Hot carriers at a silicon interface: why deuterium holds on

Student: An Si-D bond has the same electrons and the same spring constant as an Si-H bond. Doubling the mass should change the breaking rate by a factor near √2. How can the ratio be orders of magnitude?

Lecturer: Your factor belongs to the vibration frequency. The frequency fixes how many quanta the bond must collect before it breaks, and that number ends up in an exponent. We use these premises throughout:

- One vibrational mode of the bond is a harmonic ladder with levels n = 0, 1, 2, … and spacing ħω.
- The bond breaks when it first reaches level N, and it stays broken.
- The barrier E = Nħω, counted from the ground level, is the same for both isotopes.
- The mode is a two-body oscillator with reduced mass μ and a force constant K that does not depend on the isotope.

PROBLEM 1. Counting the rungs

Find N_D/N_H. Then choose whole numbers of rungs for a model bond.

Solution.

Lecturer: The frequency is ω = √(K/μ), with μ = mM/(m + M) for a light atom of mass m on a silicon atom of mass M. Since N = E/(ħω) and E is shared,

N_D/N_H = ω_H/ω_D = √(μ_D/μ_H).

With masses of 1.008 amu for H, 2.014 amu for D and 28.085 amu for Si, this is 1.390.

Student: The masses of D and H alone give √(m_D/m_H) = 1.414. Why is yours smaller?

Lecturer: The silicon atom moves too. Your value is the limit M → ∞. A finite M lowers μ_D by a larger factor than μ_H, because μ = m/(1 + m/M).

For the model bond I assume an Si-H bending quantum of 650 cm⁻¹ and N_H = 18 rungs. The barrier is then E = 1.45 eV. The mass ratio asks for N_D = 25.01, so I take N_D = 25. To keep the barriers equal I set ω_D = ω_H N_H/N_D, which puts the Si-D quantum at 468 cm⁻¹. This shifts the frequency ratio by less than one part in a thousand.

PROBLEM 2. The mean time to climb

Carriers and lattice move the bond up and down the ladder. Find the mean time M_N from the ground level to level N, and the breaking rate k = 1/M_N when upward steps are rare.

Solution.

Lecturer: First the rates. In a harmonic ladder with one-quantum steps, the transitions between n and n+1 carry a factor n+1 in both directions:

up, n → n+1: (n+1)u, with u = I + e^(−θ)/τ
down, n+1 → n: (n+1)d, with d = I + 1/τ

Here I is the rate at which carriers drive the step 0 → 1. I take them to drive the reverse step equally fast. The lifetime τ describes decay from level 1 to level 0 into the lattice, and θ = ħω/(k_B T). The factor e^(−θ) is detailed balance for the lattice part.

Student: The factor n+1 makes high rungs faster to climb. Doesn't that help the bond to break?

Lecturer: It speeds up the descent too. Between neighbouring levels the ratio of up to down is r = u/d on every rung. Since e^(−θ) < 1, r is below 1.

Let t_n be the mean time to get from n to n+1 for the first time. The bond waits 1/[(n+1)u + nd] on average. If it then steps down, it must regain n and start again:

t_n = 1/[(n+1)u + nd] + {nd/[(n+1)u + nd]}·(t_(n−1) + t_n).

Multiplying out gives

(n+1)u t_n = 1 + n d t_(n−1).

Write s_m = m t_(m−1). Then s_1 = 1/u and s_(m+1) = 1/u + s_m/r, so s_m is a geometric sum. Adding the stages t_0 to t_(N−1) gives

M_N = Σ (m = 1 to N) [1/(m u)]·[1 + 1/r + … + 1/r^(m−1)].

As r → 0, the highest power of 1/r dominates. It occurs once, in the term m = N, so

k → N u r^(N−1) = N d r^N.

Student: So the rung count really sits in the exponent.

Lecturer: Yes, and the base is r, the ratio of the upward to the downward rate between neighbouring levels.

PROBLEM 3. The isotope ratio in the cold

Drop the thermal excitation and take Iτ → 0. Find R = k_H/k_D, its dependence on current, and its dependence on the Si-D lifetime.

Solution.

Lecturer: Without thermal excitation u = I, and d → 1/τ. Then r → Iτ and

k → (N/τ)(Iτ)^N.

Dividing the two isotopes,

R → [N_H τ_D/(N_D τ_H)] · (I_H τ_H)^(N_H) / (I_D τ_D)^(N_D).

If both bonds feel the same I, then R ∝ I^(N_H − N_D). The exponent is −7.00, so R grows as the current falls.

Student: And the lifetime? A shorter τ_D also appears in the prefactor, where it lowers R.

Lecturer: One power of τ_D stands in the numerator and N_D powers stand in the denominator. Together they give R ∝ τ_D^(1 − N_D). Halving τ_D multiplies R by 2^(N_D − 1) = 1.68 × 10⁷.

Student: Why would Si-D have the shorter lifetime at all?

Lecturer: Energy conservation can open a channel for it. Take the top of the host's one-phonon band, as a premise, to be the compiled TO frequency of silicon, 517 cm⁻¹ at 300 K (Ioffe Institute). Our Si-H quantum lies above it and cannot decay into a single band phonon. Our Si-D quantum lies below it, so energy conservation does not forbid that decay. This does not tell us the lifetimes, so I assume τ_H = 10 ps and τ_D = 5 ps.

Student: Then let me insert numbers. With an assumed I = 10 ns⁻¹ for both bonds, Iτ_H = 0.100 and Iτ_D = 0.0500. Your limiting formula gives R = 1.21 × 10¹⁴. And if I switch the current off, R becomes infinite. I don't believe either.

Lecturer: Your arithmetic follows from the formula. What fails is the premise that the lattice never lifts the bond. We put that back now.

PROBLEM 4. The thermal floor

Find R at I = 0. Then evaluate R for the model bonds at T = 300 K with the full sum of Problem 2.

Solution.

Lecturer: At I = 0 we have r = e^(−θ), and therefore

r^N = e^(−Nθ) = e^(−E/(k_B T)).

This factor is common to both isotopes and cancels. To leading order in e^(−θ), the prefactors remain:

R → N_H τ_D/(N_D τ_H).

For equal lifetimes that is N_H/N_D = 0.720, which is of order one. With our lifetimes it is 0.360, and the full sum gives 0.412.

Student: That is below one. Does heat alone break Si-D faster?

Lecturer: In this model it does. The exponential factors are equal, and the prefactor N/τ is larger for D.

For finite current the ratio of the upward to the downward rate between neighbouring levels is

r = (Iτ + e^(−θ))/(Iτ + 1).

The thermal terms are e^(−θ_H) = 0.0443 and e^(−θ_D) = 0.106. Compare them with your driving terms. For H, the carriers push harder than the lattice. For D, the lattice pushes harder than the carriers. Your cold formula left out the larger of the two upward pushes on D, and so it made k_D far too small.

The full sums give:

I in ns⁻¹ | R
0 | 0.412
1 | 4.79
10 | 2.61 × 10⁴
30 | 3.04 × 10⁵
100 | 1.70 × 10⁴

Student: Here R first rises with current. Problem 3 said that it falls.

Lecturer: Problem 3 took the thermal terms to be zero. Here R starts from its thermal value at I = 0, so the growth toward low current has to stop. Across the table, R climbs out of the thermal limit up to I = 30 ns⁻¹. At the last entry it is lower again.

Student: How much of the ratio at I = 10 ns⁻¹ comes from the shorter Si-D lifetime?

Lecturer: Setting τ_D = τ_H in the same sum gives R = 168. The shorter lifetime multiplies this by 155. Extra rungs alone already give a ratio far above √2, and the lifetime amplifies it.

PROBLEM 5. An interface with 30 percent residual Si-H

Deuterium has replaced hydrogen on part of the bonds of a model interface. A fraction f = 30 percent is still Si-H and the rest is Si-D. The stress is I = 10 ns⁻¹ at 300 K. Compare with an all-hydrogen interface: (a) the initial rate of bond breaking, (b) the time until 10 percent of the bonds are broken, (c) the time until 40 percent are broken.

Solution.

Student: R is 2.61 × 10⁴ here and most of the bonds are deuterated. I expect most of that gain.

Lecturer: Write down the broken fraction before you bet on it. With independent bonds,

x(t) = f[1 − e^(−k_H t)] + (1 − f)[1 − e^(−k_D t)].

Student: Wait. A bond climbs many rungs, so why should its survival follow a simple exponential?

Lecturer: Each return to the ground level erases its memory. Survival is a string of independent trips, each with the same chance p of reaching level N before falling back to 0. The ruin formula for this ladder gives

p = 1/Σ (m = 1 to N) [1/(m r^(m−1))].

Here p is 1.56 × 10⁻¹⁴ for H and 2.82 × 10⁻¹⁹ for D. The number of trips is geometric, and as p → 0 the total time becomes exponentially distributed with mean M_N. So I use k = 1/M_N, which gives k_H = 1.95 × 10⁻⁴ s⁻¹ and k_D = 7.49 × 10⁻⁹ s⁻¹.

(a) The initial slope is f k_H + (1 − f)k_D, while the all-hydrogen interface has slope k_H. The initial rate falls by the factor

1/[f + (1 − f)/R] = 3.33.

Student: That's all? What if R were a million times larger?

Lecturer: The factor would still stay below 1/f = 3.33. The residual Si-H bonds break at their old rate, whatever the deuterated bonds do.

(b) The target of 10 percent lies below f, so the Si-H bonds can supply it by themselves. Neglecting broken Si-D bonds, x = f[1 − e^(−k_H t)] gives

t = −ln(1 − x/f)/k_H = 2070 s.

The all-hydrogen interface needs −ln(1 − x)/k_H = 539 s. The gain in time is a factor of 3.85.

Student: That exceeds the bound 1/f you just gave me.

Lecturer: The bound concerned initial slopes. By the time it reaches the target, the mixed interface has used up a third of its Si-H bonds, so its breaking rate, with Si-D neglected, has fallen by a third of its initial value. The all-hydrogen interface reaches the same target with its rate lowered by a tenth of its initial value. As x → 0 the gain in time, with Si-D neglected, goes to 1/f.

(c) The target of 40 percent lies above f. Even with every Si-H bond gone, some Si-D bonds must break. With e^(−k_H t) set to zero,

1 − x = (1 − f)e^(−k_D t), so t = ln[(1 − f)/(1 − x)]/k_D = 2.06 × 10⁷ s.

The all-hydrogen interface needs 2610 s. Now the gain is a factor of 7880.

Student: So the same interface shows a small gain or a giant one, depending on where I set the failure criterion?

Lecturer: Yes, and the curve x(t) shows why. After ten mean Si-H lifetimes, t = 10/k_H, the broken fraction is 30.03 percent. After a hundred it is 30.27 percent. Damage rises quickly to a shelf at f and then waits for the slow Si-D bonds.

The mixed interface reaches the 10 percent target 3.85 times later than the all-hydrogen one, but the 40 percent target 7880 times later. The plot shows x(t) for both on a logarithmic time axis, with I = 10 ns⁻¹, T = 300 K, τ_H = 10 ps, τ_D = 5 ps and, for the mixed interface, f = 30 percent. The shelf lies between the two targets, so only the higher one has to wait for Si-D bonds to break.

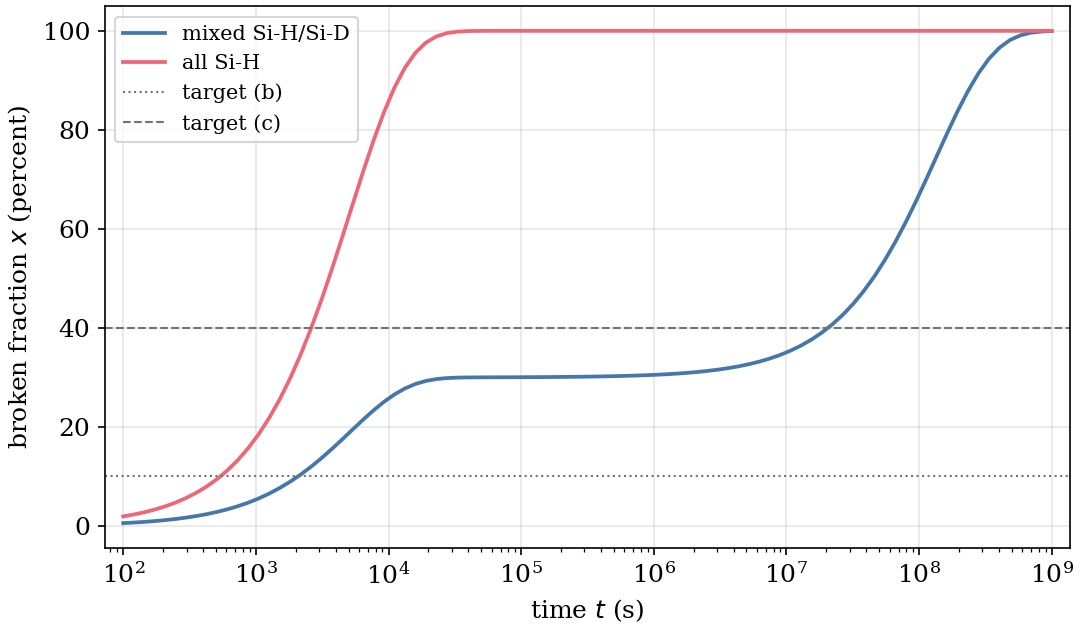

Student: Then if I measure initial slopes on this interface and on an all-hydrogen one, and call their ratio the isotope effect, I get 3.33 instead of 2.61 × 10⁴.

Lecturer: Correct. The early ratio measures the residual hydrogen fraction.  For the initial slope to improve by half of R, solve f + (1 − f)/R = 2/R. This gives f = 1/(R − 1), or 3.83 × 10⁻⁵ as a fraction of all bonds.